# Strain and the vacancy migration barrier: elastic dipole tensors

A homogeneous strain $\varepsilon_{ij}$ changes the energy barrier $E_m$ of an atomic jump. To first order,

$$\delta E_m=-\sum_{ij}\left(P^s_{ij}-P^i_{ij}\right)\varepsilon_{ij},$$

where $P^i$ and $P^s$ are the elastic dipole tensors of the initial state and of the saddle point. In a cubic crystal with bulk modulus $B$, the migration volume is

$$V_m=\frac{\mathrm{Tr}(P^s-P^i)}{3B}.$$

This page derives both results and applies them to a vacancy in germanium under uniaxial stress.

## 1. Premises and conventions

**Cell.** A periodic cell of volume $V_0$ contains one vacancy. Its lattice vectors are those of the perfect crystal at zero stress. A small symmetric strain $\varepsilon$ multiplies every lattice vector by $1+\varepsilon$.

**Coordinates.** Atom $n$ sits at $\mathbf r_n=(1+\varepsilon)(\mathbf R_n+\mathbf u_n)$, with fixed reference positions $\mathbf R_n$. The displacements $\mathbf u_n$ are collected in one vector $x$. Rigid translations are removed by the condition $\sum_n\mathbf u_n=0$.

**Energy.** $E(x,\varepsilon)$ is the static energy of the cell. It is a smooth function, which requires that the electronic state be followed continuously and that the charge state stay fixed. Vibrational contributions to the barrier are left out.

**States.** The initial state $i$ is a minimum of $E$ with respect to $x$. The saddle $s$ is a stationary point with one negative Hessian eigenvalue. Neither Hessian has a zero eigenvalue. The strained saddle still joins the same two minima.

**Signs.** Tensile stress and extension are positive. Repeated Cartesian indices are summed over all nine pairs, so $P_{ij}\varepsilon_{ij}$ contains the shear term $2P_{xy}\varepsilon_{xy}$. The shear strain $\varepsilon_{xy}$ is the tensor component, half the engineering shear.

## 2. How a stationary energy responds to strain

Let $a$ stand for $i$ or $s$. At zero strain the state lies at $x_a(0)$, where

$$\frac{\partial E}{\partial x}=0.$$

The Hessian $H_a=\partial^2E/\partial x^2$ is invertible there. By the implicit function theorem, a unique smooth branch $x_a(\varepsilon)$ of stationary points passes through $x_a(0)$. The eigenvalues of the Hessian vary continuously and start away from zero, so for small enough strain the minimum remains a minimum and the saddle keeps its one negative eigenvalue.

The energy along the branch is $E_a(\varepsilon)=E(x_a(\varepsilon),\varepsilon)$. The chain rule gives

$$\frac{dE_a}{d\varepsilon_{ij}}=\frac{\partial E}{\partial x}\cdot\frac{\partial x_a}{\partial\varepsilon_{ij}}+\frac{\partial E}{\partial\varepsilon_{ij}}=\frac{\partial E}{\partial\varepsilon_{ij}}.$$

The first term vanishes because the forces vanish at the stationary point. This argument uses stationarity and not minimality, so it holds at the saddle as well as at the minimum. The atoms do move when the strain is applied, but their motion does not enter the first-order energy.

It enters at second order. Write the strain components as a vector $e$, and let $G_a=\partial^2E/\partial x\,\partial e$ and $K_a=\partial^2E/\partial e^2$ at fixed $x$. Differentiating the condition of zero force gives $H_a\,\delta x+G_a e=0$, hence $\delta x=-H_a^{-1}G_ae$. Inserting this in the quadratic expansion of $E$ gives the second-order energy

$$\tfrac12 e^TK_ae+e^TG_a^T\delta x+\tfrac12\delta x^TH_a\delta x=\tfrac12e^T\left(K_a-G_a^TH_a^{-1}G_a\right)e .$$

### A model with one coordinate

A double well coupled to a scalar strain $\varepsilon$ shows both orders explicitly:

$$E(x,\varepsilon)=\tfrac14\lambda(x^2-1)^2+\varepsilon\,(g_0+g_1x+g_2x^2)+\tfrac12K\varepsilon^2,\qquad \lambda>0.$$

At zero strain the initial state is $x=-1$ with Hessian $2\lambda$, and the saddle is $x=0$ with Hessian $-\lambda$. Under strain they move to first order to

$$x_i=-1-\frac{(g_1-2g_2)\,\varepsilon}{2\lambda},\qquad x_s=\frac{g_1\varepsilon}{\lambda}.$$

The barrier becomes

$$E_m(\varepsilon)=\frac{\lambda}{4}+(g_1-g_2)\,\varepsilon+\left[\frac{g_1^2}{2\lambda}+\frac{(g_1-2g_2)^2}{4\lambda}\right]\varepsilon^2+O(\varepsilon^3).$$

The linear coefficient is the strain derivative at the unmoved saddle, $g_0$, minus that at the unmoved minimum, $g_0-g_1+g_2$. The displacements contribute to the quadratic coefficient.

## 3. The dipole tensor and the barrier

The elastic dipole tensor of state $a$ is defined by

$$P^a_{ij}=-\left.\frac{\partial E_a}{\partial\varepsilon_{ij}}\right|_{\varepsilon=0},$$

with the derivative understood so that $dE_a=-P^a_{ij}\,d\varepsilon_{ij}$ and $P^a$ is symmetric. The average stress in the cell is $\sigma^a_{ij}=V_0^{-1}\,\partial E_a/\partial\varepsilon_{ij}$ at zero strain. Therefore

$$P^a_{ij}=-V_0\,\sigma^a_{ij}.$$

The stress of a relaxed cell held at the perfect-crystal lattice vectors thus gives the dipole tensor directly. A positive trace means compressive mean stress: the defect pushes outward on the cell.

Each energy has the expansion

$$E_a(\varepsilon)=E_a(0)-P^a_{ij}\varepsilon_{ij}+O(\varepsilon^2).$$

The barrier is the difference $E_m(\varepsilon)=E_s(\varepsilon)-E_i(\varepsilon)$, taken with the same cell, and therefore the same $\varepsilon$, for both states. Subtraction gives

$$\boxed{\;\delta E_m=E_m(\varepsilon)-E_m(0)=-\left(P^s_{ij}-P^i_{ij}\right)\varepsilon_{ij}+O(\varepsilon^2)\;}$$

If $(P^s_{ij}-P^i_{ij})\,\varepsilon_{ij}>0$, the barrier falls to first order.

## 4. From fixed strain to fixed stress

A crystal under load has a prescribed stress $\sigma$, and its strain adjusts. The relevant energy is then the enthalpy, the stationary value over $\varepsilon$ of $E_a(\varepsilon)-V_0\sigma_{ij}\varepsilon_{ij}$.

Take as a further premise that both states share the quadratic elastic energy of the host:

$$E_a(\varepsilon)=E_a(0)-P^a_{ij}\varepsilon_{ij}+\tfrac12V_0\,C_{ijkl}\,\varepsilon_{ij}\varepsilon_{kl}.$$

Here $C$ is the positive definite stiffness tensor, and $S$ is its inverse, the compliance tensor. Setting the strain derivative of the enthalpy to zero gives

$$V_0C_{ijkl}\varepsilon_{kl}=P^a_{ij}+V_0\sigma_{ij}
\quad\Rightarrow\quad
\varepsilon^a_{ij}=S_{ijkl}\left(\sigma_{kl}+\frac{P^a_{kl}}{V_0}\right).$$

In the shorthand $XSY=X_{ij}S_{ijkl}Y_{kl}$, substitution gives

$$H_a(\sigma)=E_a(0)-\tfrac12V_0\,\sigma S\sigma-P^aS\sigma-\frac{P^aSP^a}{2V_0}.$$

The second term is common to both states. The enthalpy barrier is therefore

$$H_m(\sigma)=E_m(0)-(P^s-P^i)S\sigma-\frac{P^sSP^s-P^iSP^i}{2V_0}.$$

The last term does not depend on the applied stress. It tends to zero as $V_0\to\infty$ if the dipole tensors tend to finite limits. The stress-dependent term is the boxed formula with $\varepsilon=S\sigma$, the strain of the host under the same load. Fixed strain and fixed stress thus give the same linear change of the barrier.

## 5. The migration volume

The migration volume is the pressure derivative of the enthalpy barrier, $V_m=\partial H_m/\partial p$, with $\sigma_{ij}=-p\,\delta_{ij}$.

In a cubic crystal, an isotropic strain $\varepsilon_{ij}=\eta\,\delta_{ij}$ produces the normal stress $(C_{11}+2C_{12})\eta$. The relative volume change is $3\eta$ to first order, so the definition of the bulk modulus gives $p=-3B\eta$. Comparison yields

$$3B=C_{11}+2C_{12},\qquad S_{ijkl}\delta_{kl}=\frac{\delta_{ij}}{3B}.$$

The host strain under pressure is $-p\,\delta_{ij}/(3B)$. Inserting it in the enthalpy barrier gives

$$H_m(p)-H_m(0)=\frac{p}{3B}\,\mathrm{Tr}(P^s-P^i),$$

and therefore

$$\boxed{\;V_m=\frac{\mathrm{Tr}(P^s-P^i)}{3B}\;}$$

The same volume follows from geometry. At equal stress, the strains of the two states differ by $S(P^s-P^i)/V_0$. The trace of this difference, multiplied by $V_0$, is the change in cell volume from initial state to saddle:

$$V_0\,\mathrm{Tr}(\varepsilon^s-\varepsilon^i)=\delta_{ij}S_{ijkl}(P^s-P^i)_{kl}=\frac{\mathrm{Tr}(P^s-P^i)}{3B}.$$

Both states contain the same number of atoms, so no atomic volume has to be added or subtracted.

## 6. Symmetry of the jump in the diamond structure

A vacancy jumps when one of its four nearest neighbours moves into the empty site. The model used here has two symmetry premises:

- The initial vacancy has the full tetrahedral symmetry $T_d$ of its site.
- At the saddle, the moving atom sits at the bond midpoint, and the configuration has the symmetry $D_{3d}$ about the bond.

**Initial state.** The twofold rotation about $z$ changes the signs of $x$ and $y$. Invariance then requires $P_{xz}=P_{yz}=0$. The rotation about $x$ likewise removes $P_{xy}$. The threefold rotation about $[111]$ permutes $x,y,z$ cyclically and makes the diagonal entries equal. Hence $P^i_{ij}=p_i\,\delta_{ij}$.

**Saddle.** For a bond along $[111]$, the threefold rotation again makes the diagonal entries equal. It also makes the three off-diagonal entries equal, so that

$$P^s=\begin{pmatrix}p_s&q&q\\q&p_s&q\\q&q&p_s\end{pmatrix}.$$

The four bond axes are $\mathbf n=(s_x,s_y,s_z)/\sqrt3$, with sign triples $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Rotating the tensor to any of them gives

$$P^s_{ij}(\mathbf n)=p_s\,\delta_{ij}+q\,(3n_in_j-\delta_{ij}).$$

With $\Delta p=p_s-p_i$, the barrier change for bond $\mathbf n$ is

$$\delta E_m(\mathbf n)=-\Delta p\,\mathrm{Tr}\,\varepsilon-2q\,(s_xs_y\varepsilon_{xy}+s_ys_z\varepsilon_{yz}+s_zs_x\varepsilon_{zx}).$$

Three consequences follow.

1. The trace of $3n_in_j-\delta_{ij}$ is zero, so every bond has the same migration volume, $V_m=\Delta p/B$.
2. A strain without shear components in the cubic axes shifts all four barriers equally.
3. Each product such as $s_xs_y$ sums to zero over the four bonds. Shear therefore splits the barriers but leaves their mean unchanged to first order.

Inversion through the bond midpoint exchanges the initial and final vacancy sites. A homogeneous strain preserves this inversion, so the forward and reverse barriers of a given bond remain equal.

## 7. Uniaxial stress along [110]

Let a tensile stress $\sigma$ act along $[110]$. Its tensor is $\sigma$ times the dyadic product of $(1,1,0)/\sqrt2$ with itself:

$$\sigma_{xx}=\sigma_{yy}=\sigma_{xy}=\frac{\sigma}{2},\qquad \sigma_{zz}=\sigma_{xz}=\sigma_{yz}=0.$$

Hooke's law for a cubic crystal gives

$$\frac{\sigma}{2}=(C_{11}+C_{12})\,\varepsilon_{xx}+C_{12}\,\varepsilon_{zz},\qquad 0=2C_{12}\,\varepsilon_{xx}+C_{11}\,\varepsilon_{zz},\qquad \frac{\sigma}{2}=2C_{44}\,\varepsilon_{xy}.$$

The second equation gives $\varepsilon_{zz}=-2C_{12}\varepsilon_{xx}/C_{11}$. Substitution in the first yields

$$\varepsilon_{xx}=\varepsilon_{yy}=\frac{C_{11}\,\sigma}{2(C_{11}-C_{12})(C_{11}+2C_{12})},\qquad \varepsilon_{xy}=\frac{\sigma}{4C_{44}}.$$

The trace is

$$\mathrm{Tr}\,\varepsilon=2\varepsilon_{xx}\left(1-\frac{C_{12}}{C_{11}}\right)=\frac{\sigma}{C_{11}+2C_{12}}=\frac{\sigma}{3B}.$$

The four bonds now form two pairs. The pair with $s_xs_y=+1$ is inclined towards the stress axis. The pair with $s_xs_y=-1$ is perpendicular to it, since $s_x+s_y=0$. Their barrier changes are

$$\delta E_m^{\pm}=-\sigma\left(\frac{V_m}{3}\pm\frac{q}{2C_{44}}\right).$$

Let the jump rate along a bond be $w=\nu\exp(-E_m/k_BT)$, and assume the same prefactor $\nu$ for both pairs under stress. All four barriers are equal at zero stress, so the ratio of the rates is

$$\frac{w_+}{w_-}=\exp\left(\frac{\delta E_m^--\delta E_m^+}{k_BT}\right)=\exp\left(\frac{q\,\sigma}{C_{44}k_BT}\right).$$

### Numerical illustration: a vacancy in strained germanium

Consider a germanium crystal under a tensile stress of 1 GPa along $[110]$ at 700 K. The compiled elastic constants (Råsander 2015) are $C_{11}=$ 129 GPa, $C_{12}=$ 48 GPa and $C_{44}=$ 67 GPa. They give $B=$ 75 GPa.

The dipole components are assumed model parameters: $p_i=$ −6 eV, $p_s=$ −8 eV and $q=$ 3 eV. The barrier changes below are therefore results of this model, not measured properties of germanium.

| Quantity | Value |
|---|---|
| $\varepsilon_{xx}=\varepsilon_{yy}$ | 0.00354 |
| $\varepsilon_{zz}$ | −0.00263 |
| $\varepsilon_{xy}$ | 0.00373 |
| Migration volume $V_m$ | −4.27 Å$^3$ |
| $\delta E_m^+$, bonds inclined towards the stress axis | −13.5 meV |
| $\delta E_m^-$, bonds perpendicular to the stress axis | 31.3 meV |
| Rate ratio $w_+/w_-$ | 2.10 |

The negative migration volume means that dilation raises the mean barrier. The shear term has opposite signs for the two pairs. For the inclined bonds it outweighs the dilation term and lowers the barrier; for the perpendicular bonds it adds to the dilation term and raises the barrier. In this model, the vacancy therefore jumps along an inclined bond 2.10 times as often as along a perpendicular one.

How do the barriers of the two bond pairs shift and split when the stress along $[110]$ changes in size or sign? The plot shows the first-order barrier changes and their mean against $\sigma$, with the elastic constants of germanium and the dipole components held at $p_i=$ −6 eV, $p_s=$ −8 eV and $q=$ 3 eV. Tension raises the mean and favours the inclined bonds, while compression lowers the mean and favours the perpendicular ones; in both cases the barrier of the perpendicular bonds changes more.

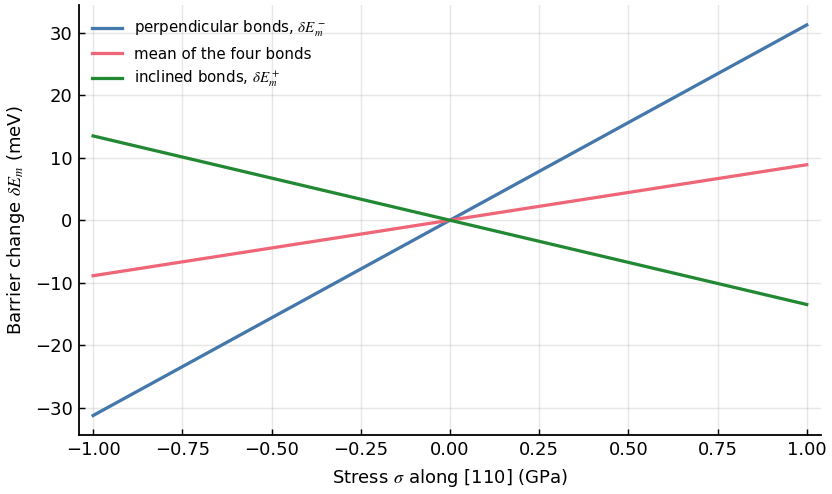

